\section*{Correlation between threshold voltage and drive current}

\subsection*{Statement}

The drive current of each transistor in a population follows the power law
\begin{equation}
I = B\,(V_G-V_T)^a ,\qquad a>0 . \label{law}
\end{equation}
The gate voltage $V_G$ and the exponent $a$ are the same for all devices. The gain $B$ and the threshold voltage $V_T$ vary from device to device. Voltages carry the sign convention of an n-channel transistor, so a conducting device has a positive overdrive $V_G-V_T$. Bars denote population means, and $V_0=V_G-\bar V_T>0$ is the nominal overdrive. Three dimensionless numbers describe the variability:
\begin{equation}
b=\frac{\sigma_B}{\bar B},\qquad
u=\frac{\sigma_{V_T}}{V_0},\qquad
r=\mathrm{Corr}(B,V_T), \label{defs}
\end{equation}
with $b>0$, $u>0$ and $-1\le r\le 1$. The linearised correlation of drive current and threshold voltage is
\begin{equation}
\rho=\frac{r b-a u}{s},\qquad
s=\sqrt{b^2+a^2u^2-2\,a\,r\,b\,u}. \label{result}
\end{equation}

``Linearised'' has the following meaning. Multiply both spreads by a common factor $\varepsilon$, so that $b$ becomes $\varepsilon b$ and $u$ becomes $\varepsilon u$. The right-hand side of \eqref{result} does not change, because numerator and denominator are both proportional to $\varepsilon$. The number $\rho$ is the limit of $\mathrm{Corr}(I,V_T)$ as $\varepsilon\to0$. The quantity $\varepsilon s$ is the relative standard deviation of the current to leading order.

The formula requires $s>0$. Completing the square gives
\begin{equation}
s^2=(b-r a u)^2+(1-r^2)\,a^2u^2 , \label{square}
\end{equation}
so $s$ vanishes if and only if $r=1$ and $b=au$. In that case the gain and threshold contributions to the current cancel to first order, and the linearised correlation is undefined.

\subsection*{Values for a low-voltage SRAM device}

Take a model SRAM transistor with a nominal overdrive of 150 mV. The assumed parameters of the model are a threshold standard deviation of 15 mV, an exponent $a=1.3$, a relative gain spread $b=0.08$ and a gain--threshold correlation $r=0.3$. Then $u=0.100$ and $au=0.130$. Equation \eqref{result} gives a relative current spread $s=0.131$ and
\begin{equation}
\rho=-0.812 .
\end{equation}
These values, and all later ones, belong to the model device.

\subsection*{Consequences}

\paragraph{One ratio governs the result.} Divide numerator and denominator of \eqref{result} by $b$ and set $w=au/b$, the ratio of the threshold contribution to the gain contribution in the current spread:
\begin{equation}
\rho=\frac{r-w}{\sqrt{1-2rw+w^2}} . \label{reduced}
\end{equation}
The model device has $w=1.62$. Differentiation at fixed $r$ gives
\begin{equation}
\frac{\partial\rho}{\partial w}
=\frac{-(1-2rw+w^2)+(w-r)^2}{(1-2rw+w^2)^{3/2}}
=-\frac{1-r^2}{(1-2rw+w^2)^{3/2}} . \label{dw}
\end{equation}
For $|r|<1$ the correlation therefore falls steadily as $w$ grows. It starts from $r$ at $w\to0$, where gain variation dominates, and tends to $-1$ at $w\to\infty$, where threshold variation dominates.

\paragraph{Effect of the overdrive.} Hold $\sigma_{V_T}$, $a$, $b$ and $r$ fixed. Then $w$ is inversely proportional to $V_0$, and by \eqref{dw} a lower overdrive makes $\rho$ more negative if $|r|<1$. Doubling the overdrive of the model device changes $\rho$ from $-0.812$ to $-0.473$.

\paragraph{Sign.} The sign of $\rho$ is that of $rb-au$. For $r\le0$ the correlation is negative at every positive overdrive. For $0<r<1$ it vanishes at
\begin{equation}
V_0^{*}=\frac{a\,\sigma_{V_T}}{r\,b}, \label{cross}
\end{equation}
and it is negative below this overdrive. With the parameters of the model held fixed, $V_0^{*}$ is 812 mV, which lies above the overdrive of the device.

\paragraph{Current spread left after a threshold correction.} Let $D$ be the first-order relative deviation of the current and $Y$ the threshold deviation in units of its standard deviation, both for $\varepsilon=1$. Their variances are $s^2$ and $1$, and their covariance is $\rho s=rb-au$. Subtracting a multiple $kY$ from $D$ leaves the variance $s^2-2k(rb-au)+k^2$. This is smallest at $k=rb-au$, where it equals
\begin{equation}
s^2-(rb-au)^2=b^2(1-r^2). \label{resid}
\end{equation}
The remaining relative spread $b\sqrt{1-r^2}$ contains neither $a$ nor $u$. For the model device it is 0.0763, against $s=0.131$ before the correction. Dividing \eqref{resid} by $s^2$ gives $1-\rho^2=b^2(1-r^2)/s^2$. Hence $|\rho|=1$ if and only if $|r|=1$, provided $s>0$.

\paragraph{Effect of the gain--threshold correlation.} Differentiating \eqref{reduced} at fixed $w$ gives
\begin{equation}
\frac{\partial\rho}{\partial r}
=\frac{(1-2rw+w^2)+w(r-w)}{(1-2rw+w^2)^{3/2}}
=\frac{1-rw}{(1-2rw+w^2)^{3/2}} . \label{dr}
\end{equation}
If $w>1$, the correlation rises with $r$ up to $r=1/w$ and falls beyond it. Its largest value is
\begin{equation}
\rho_{\max}=-\sqrt{1-\frac{1}{w^2}} . \label{max}
\end{equation}
The model device has $w>1$. Its maximum lies at $r=0.615$ and equals $-0.788$. At the given ratio $w$, no value of $r$ brings the correlation closer to zero.

For $w>1$ equation \eqref{reduced} gives $\rho=-1$ at both ends, $r=-1$ and $r=1$. Each value strictly between $-1$ and $\rho_{\max}$ therefore belongs to two values of $r$. Squaring \eqref{reduced} yields
\begin{equation}
r^2-2w(1-\rho^2)\,r+w^2-\rho^2(1+w^2)=0 ,
\end{equation}
whose roots sum to $2w(1-\rho^2)$. In the model device the partner of $r=0.3$ is $r=0.809$. Knowledge of $\rho$ and $w$ thus leaves two candidates for the gain--threshold correlation.

At the model device's overdrive of 150 mV, where $w=1.62$, the correlation $\rho$ passes through a maximum as $r$ grows, whereas at twice that overdrive, where $w=0.812$, it rises all the way from $-1$ to $1$. Both curves are plotted against $r$ with $a=1.3$, $b=0.08$ and $\sigma_{V_T}=15$ mV held fixed. The horizontal line marks $\rho=-0.812$ and meets the curve of the model device at the two candidates, $r=0.3$ and $r=0.809$.

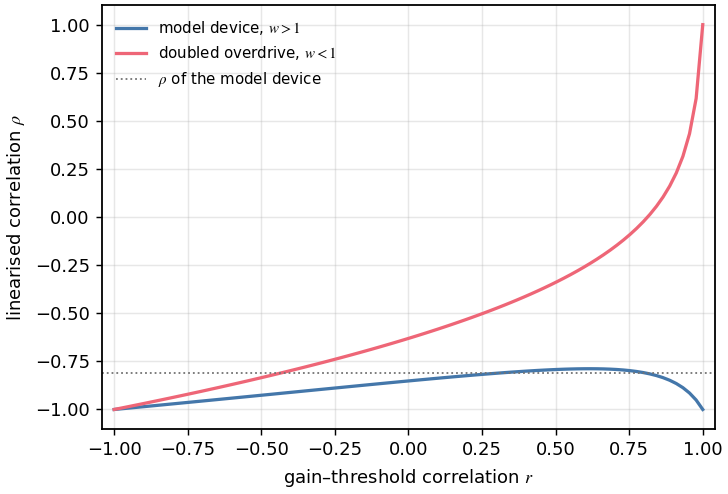

\subsection*{First derivation: expansion of the current}

This route expands the current in the device deviations and bounds the remainder. Write
\begin{equation}
B=\bar B\,(1+\varepsilon bX),\qquad
V_T=\bar V_T+\varepsilon uV_0\,Y , \label{popA}
\end{equation}
where $X$ and $Y$ have zero mean, unit variance and $E[XY]=r$. By \eqref{defs} the relative gain spread is $\varepsilon b$, the relative threshold spread is $\varepsilon u$ and the gain--threshold correlation is $r$. Suppose that $|X|\le M$ and $|Y|\le M$ for some finite $M$, and take $\varepsilon$ small enough that $\varepsilon bM\le 1/2$ and $\varepsilon uM\le 1/2$. Gain and overdrive are then positive for every device.

With $I_0=\bar B V_0^a$, the law \eqref{law} becomes
\begin{equation}
\frac{I}{I_0}=(1+\varepsilon bX)\,(1-\varepsilon uY)^a . \label{ratio}
\end{equation}
For $|z|\le1/2$ Taylor's theorem gives $(1-z)^a=1-az+z^2q(z)$. The function $q$ is bounded there, because the second derivative $a(a-1)(1-z)^{a-2}$ is bounded on that interval. Put $z=\varepsilon uY$ and multiply out:
\begin{equation}
\frac{I}{I_0}=1+\varepsilon D+\varepsilon^2R,\qquad D=bX-auY , \label{lin}
\end{equation}
\begin{equation}
R=-ab u\,XY+u^2Y^2\,q(\varepsilon uY)\,(1+\varepsilon bX).
\end{equation}
Every factor in $R$ is bounded, so $|R|\le K$ with a constant $K$ independent of $\varepsilon$.

The first-order part has the moments
\begin{equation}
\mathrm{Cov}(D,Y)=b\,E[XY]-au\,E[Y^2]=rb-au , \label{covA}
\end{equation}
\begin{equation}
\mathrm{Var}(D)=b^2E[X^2]-2abu\,E[XY]+a^2u^2E[Y^2]=s^2 . \label{varA}
\end{equation}
The negative term in \eqref{covA} arises because a higher threshold lowers the overdrive. The cross term in \eqref{varA} is negative for $r>0$, because a high gain then tends to accompany a high threshold and the two effects oppose each other.

For the full current, \eqref{lin} gives
\begin{equation}
\mathrm{Cov}\!\left(\frac{I}{I_0},Y\right)
=\varepsilon(rb-au)+\varepsilon^2\,\mathrm{Cov}(R,Y),
\end{equation}
\begin{equation}
\mathrm{Var}\!\left(\frac{I}{I_0}\right)
=\varepsilon^2s^2+2\varepsilon^3\,\mathrm{Cov}(D,R)+\varepsilon^4\,\mathrm{Var}(R).
\end{equation}
The standard deviation of $R$ is at most $K$. By the Cauchy--Schwarz inequality $|\mathrm{Cov}(R,Y)|\le K$ and $|\mathrm{Cov}(D,R)|\le sK$, so these coefficients stay bounded as $\varepsilon\to0$.

A correlation coefficient does not change when either variable is shifted or multiplied by a positive constant. Hence $\mathrm{Corr}(I,V_T)=\mathrm{Corr}(I/I_0,Y)$. Since $Y$ has unit variance,
\begin{equation}
\mathrm{Corr}(I,V_T)
=\frac{\varepsilon(rb-au)+O(\varepsilon^2)}{\varepsilon s\sqrt{1+O(\varepsilon)}}
\;\longrightarrow\;\frac{rb-au}{s}\qquad(\varepsilon\to0),
\end{equation}
which is \eqref{result}.

\subsection*{Second derivation: moments at finite spread}

This route leaves the current unexpanded. It computes the correlation of a lognormal population at finite spread and then lets the spread shrink. Let $X$ and $Y$ be jointly normal with zero means, unit variances and correlation $r$, where $|r|<1$. Denote the overdrive by $W=V_G-V_T$ and set
\begin{equation}
B=B_0\,e^{\varepsilon bX},\qquad W=V_0\,e^{-\varepsilon uY}. \label{popB}
\end{equation}
In this derivation $B_0$ and $V_0$ are medians, while $\varepsilon b$ and $\varepsilon u$ are standard deviations of logarithms. Their agreement with \eqref{defs} in the limit is shown below. The overdrive is positive for every device, and the current is
\begin{equation}
I=BW^a=B_0V_0^a\,e^{\varepsilon(bX-auY)} . \label{curB}
\end{equation}

\paragraph{Generating function.} All moments follow from $G(p,q)=E[e^{pX+qY}]$. At fixed $Y$ the variable $X$ is normal with mean $rY$ and variance $1-r^2$. Completing the square in a normal integral of mean $m$ and variance $v$ gives $E[e^{pX}]=e^{pm+p^2v/2}$. The average over $X$ is therefore
\begin{equation}
E\!\left[e^{pX}\,\middle|\,Y\right]=e^{prY+p^2(1-r^2)/2}.
\end{equation}
Multiplying by $e^{qY}$ and averaging over $Y$ with the same integral gives
\begin{equation}
G(p,q)=e^{p^2(1-r^2)/2}\,e^{(q+pr)^2/2}
=\exp\!\left[\tfrac12\left(p^2+q^2+2rpq\right)\right]. \label{G}
\end{equation}

\paragraph{Moment ratios.} The constants $B_0$ and $V_0$ cancel in the ratios needed. From \eqref{curB} and \eqref{G},
\begin{equation}
\frac{E[I^2]}{E[I]^2}
=\frac{G(2\varepsilon b,-2\varepsilon au)}{G(\varepsilon b,-\varepsilon au)^2}
=e^{\varepsilon^2s^2},\qquad
\frac{E[W^2]}{E[W]^2}
=\frac{G(0,-2\varepsilon u)}{G(0,-\varepsilon u)^2}
=e^{\varepsilon^2u^2}. \label{ratios}
\end{equation}
The product $IW$ has exponent $\varepsilon[bX-(a+1)uY]$, so
\begin{equation}
\frac{E[IW]}{E[I]\,E[W]}
=\frac{G(\varepsilon b,-\varepsilon(a+1)u)}{G(\varepsilon b,-\varepsilon au)\,G(0,-\varepsilon u)}
=e^{\varepsilon^2\kappa},\qquad \kappa=u(au-rb). \label{mixed}
\end{equation}
Here the terms in $u^2$ combine as $\tfrac12[(a+1)^2-a^2-1]=a$, and the terms in $r$ combine as $-rb(a+1)u+rbau=-rbu$.

\paragraph{Correlation at finite spread.} Since $V_T=V_G-W$ with $V_G$ fixed, $\mathrm{Corr}(I,V_T)=-\mathrm{Corr}(I,W)$. Dividing covariance and standard deviations by the means turns \eqref{ratios} and \eqref{mixed} into
\begin{equation}
\mathrm{Corr}(I,V_T)=C(\varepsilon)
=-\frac{e^{\varepsilon^2\kappa}-1}
{\sqrt{\left(e^{\varepsilon^2s^2}-1\right)\left(e^{\varepsilon^2u^2}-1\right)}} . \label{finite}
\end{equation}

\paragraph{Limit.} For small $x$, $e^x-1=x+O(x^2)$. Numerator and denominator of \eqref{finite} are both of order $\varepsilon^2$, and
\begin{equation}
\lim_{\varepsilon\to0}C(\varepsilon)=-\frac{\kappa}{su}
=-\frac{au-rb}{s}=\frac{rb-au}{s}. \label{limB}
\end{equation}

It remains to match the parameters with \eqref{defs}. The relative standard deviations of $B$ and $W$ are $\sqrt{e^{\varepsilon^2b^2}-1}$ and $\sqrt{e^{\varepsilon^2u^2}-1}$, which equal $\varepsilon b$ and $\varepsilon u$ to leading order. The same moment ratios with $B$ in place of $I$ give
\begin{equation}
\mathrm{Corr}(B,V_T)=\frac{1-e^{-\varepsilon^2rbu}}
{\sqrt{\left(e^{\varepsilon^2b^2}-1\right)\left(e^{\varepsilon^2u^2}-1\right)}}
\;\longrightarrow\; r .
\end{equation}
The mean overdrive is $V_0e^{\varepsilon^2u^2/2}$ and tends to $V_0$. The symbols in \eqref{limB} thus have the meaning they have in \eqref{result}, which completes the derivation.

\paragraph{Leading correction.} Use $e^x-1=x[1+x/2+O(x^2)]$ in \eqref{finite}, with $\kappa=-\rho su$:
\begin{equation}
C(\varepsilon)=\rho\left[1-\frac{\varepsilon^2}{4}\left(s^2+u^2+2\rho su\right)+O(\varepsilon^4)\right]. \label{corr}
\end{equation}
The bracket $s^2+u^2+2\rho su$ is at least $(s-u)^2$, because $\rho\ge-1$. The second-order term therefore never increases the magnitude of the correlation. For the lognormal version of the model device, with the assumed $b$ and $u$ read as logarithmic spreads, \eqref{finite} gives:

\begin{center}
\begin{tabular}{cc}
Scale factor $\varepsilon$ & $C(\varepsilon)$ \\ \hline
$1$ & $-0.81036$ \\
$1/2$ & $-0.81125$ \\
$1/4$ & $-0.81148$ \\
limit $0$ & $-0.81155$
\end{tabular}
\end{center}

At $\varepsilon=1$ the magnitude lies 0.15 per cent below the linearised value. The second-order term of \eqref{corr} predicts 0.15 per cent.

\subsection*{What each route assumes}

\paragraph{Both routes.} The power law \eqref{law} holds with one exponent and one gate voltage for the whole population. The nominal overdrive is positive, both spreads are nonzero and $s>0$. The limit is taken with the ratio $b/u$ and the correlation $r$ held fixed, the latter up to terms that vanish in the limit.

\paragraph{First route.} The standardised deviations $X$ and $Y$ are bounded. Their distribution is otherwise free, and $|r|=1$ is admitted as long as $s>0$. Boundedness serves to control the remainder $R$. If the current is replaced from the start by its first-order form $I_0(1+\varepsilon D)$, no remainder arises. Finite second moments then suffice, and \eqref{covA} and \eqref{varA} give the correlation \eqref{result} at every $\varepsilon>0$.

\paragraph{Second route.} The logarithms of gain and overdrive are jointly normal with $|r|<1$. These deviations are unbounded, so this population lies outside the premises of the first route. The stronger assumption on the shape of the distribution yields the correlation \eqref{finite} at finite spread and the correction \eqref{corr}, both of which hold for this population.